Peak stress during CoSi₂ formation: response to changed conditions

Question

A CoSi₂ film forms at 600 °C and relaxes while it forms. How does its peak stress respond if I (A) enlarge the misfit by 20 %, (B) double the transformation rate constant, (C) halve the relaxation time, (D) combine B and C, (E) anneal 25 K hotter, or (F) halve the thickness?

Model

I treat the film as a uniform layer under equal biaxial stress σ, tension positive, on a thick substrate that holds its total in-plane strain at zero. Strains are small, the anneal is isothermal, and σ = 0 at t = 0. The transformed fraction is X = 1 − exp(−kt), and the stress-free linear strain is eX, with e < 0 for shrinkage. The viscous strain v follows the Maxwell law dv/dt = σ/(Mτ). The biaxial modulus M, full misfit e, rate constant k, relaxation time τ and thickness h stay constant during an anneal.

Differentiating the constraint σ/M + eX + v = 0 gives

dσ/dt + σ/τ = −Mek exp(−kt).

With u = kt and r = 1/(kτ), the solution is

σ = −Me [exp(−u) − exp(−ru)]/(r − 1).

The stress starts at zero, returns to zero, and has one stationary point between, where exp(−u) = r exp(−ru). The peak therefore falls at

t* = ln r/[k(r − 1)] = ∫₀^∞ dx/[(x + k)(x + 1/τ)].

Setting dσ/dt = 0 in the differential equation gives the peak magnitude σp = M|e| exp(−kt*)/r, or

σp = M|e| f(r), with f(r) = r^(r/(1 − r)).

At r = 1 the solution becomes σ = −Me u exp(−u), so t* = 1/k and f = 1/e_N, where e_N = 2.718 is the base of natural logarithms.

For the baseline I assume M = 200 GPa, e = −0.01, k = 0.05 s⁻¹ and τ = 5 s; all numbers below belong to this model film. Then r = 4, and the stress peaks in tension at 315 MPa, against 2000 MPa for full transformation without relaxation.

Reasoning first

The logarithmic sensitivity to r is

S = d ln f/d ln r = r(ln r + 1 − r)/(1 − r)².

The inequality ln y < y − 1 for positive y ≠ 1, applied to y = r and y = 1/r, gives −1 < S < 0. Also,

1 + 2S = 2r[ln r − sinh(ln r)]/(1 − r)²,

which is positive for r < 1 and negative for r > 1; at r = 1 the limit is S = −1/2. Integrating S over ln r gives me a rule: while r stays at or above 1, dividing r by q > 1 multiplies the peak by a factor between √q and q. Multiplying r by q divides the peak by a factor in that range. The integral for t* shows that raising either k or 1/τ brings the peak earlier.

A. The misfit does not enter r or t*. I expect 20 % more stress at the same time.

B. Doubling k halves r. The peak should come earlier and grow by a factor between √2 and 2.

C. Halving τ doubles r. The peak should come earlier and fall to between 1/2 and 1/√2 of its baseline value.

D. Both rates double, so r is unchanged. I expect the same peak in half the time.

E. I hold M and e fixed and assume k ∝ exp[−Qk/(kB T)] and 1/τ ∝ exp[−Qr/(kB T)], with kB the Boltzmann constant and T the absolute temperature. Going from T₀ to T₁ multiplies r by

exp[(Qr − Qk)(1/T₀ − 1/T₁)/kB].

A hotter anneal thus raises the peak if Qk > Qr and lowers it if Qk < Qr. I assume Qk = 2.5 eV, with Qr = 2.0 eV (E1) or 3.0 eV (E2). These divide or multiply r by q = 1.20. I expect a rise of 9.7 to 20.3 % in E1 and a fall of 8.8 to 16.9 % in E2.

F. I assume k ∝ 1/h², with M, e and τ independent of h. Halving h divides r by 4, so the peak should come earlier and grow by a factor between 2 and 4.

Calculation

Case | r | σp (MPa) | change in σp (%) | t* (s)
Baseline | 4 | 315 | 0 | 9.24
A | 4 | 378 | +20.0 | 9.24
B | 2 | 500 | +58.7 | 6.93
C | 8 | 186 | −41.0 | 5.94
D | 4 | 315 | 0 | 4.62
E1 | 3.32 | 359 | +13.9 | 4.10
E2 | 4.81 | 275 | −12.6 | 3.27
F | 1 | 736 | +133.6 | 5

Each change has the predicted sign and size. In E1 and E2 the transformation speeds up by the same factor, 2.52, yet the peak moves in opposite directions: I cannot infer the sign from the formation kinetics alone.

Where does each peak fall within its predicted range? I plot σp against r on logarithmic axes at fixed M|e| = 2000 MPa, with the limits of my rule drawn as lines of slope −1/2 and −1 through the baseline point at r = 4, which D shares. For r ≥ 1 the curve runs between the two lines, and cases F, B, E1, E2 and C all lie on it, in order of increasing r.

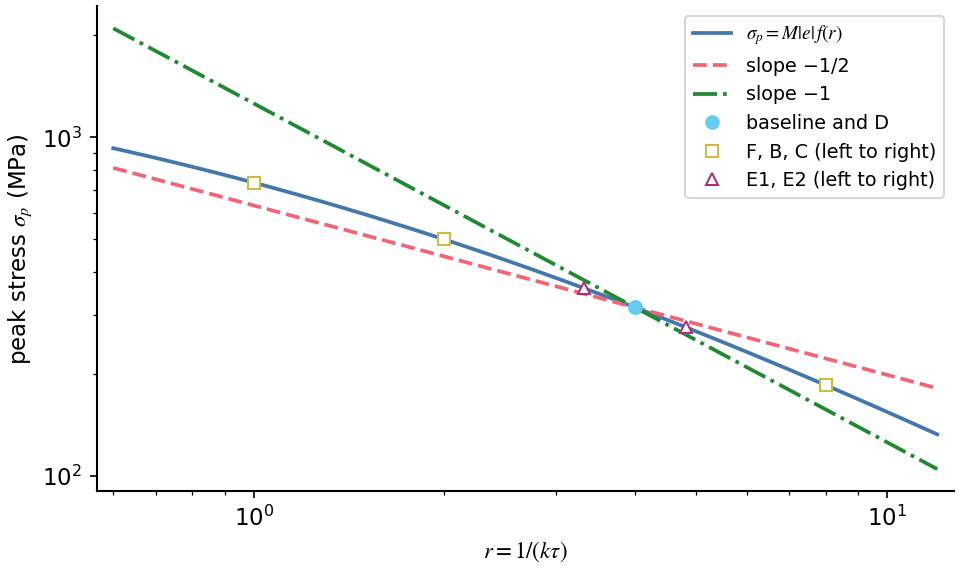

Case F has a consequence for warpage. By Stoney's relation (thin film, elastic substrate, small deflection), the peak wafer curvature is proportional to σp h. Since r ∝ h²,

d ln(σp h)/d ln h = 1 + 2S.

The curvature therefore grows on thinning while r > 1 and is greatest at r = 1, which case F reaches. The film of half the thickness bends the same wafer 16.8 % more at its peak. Halving h once more gives r = 1/4, and because f(1/r) = r f(r), the peak stress is then 4 times the baseline value and the peak curvature is back at its baseline value.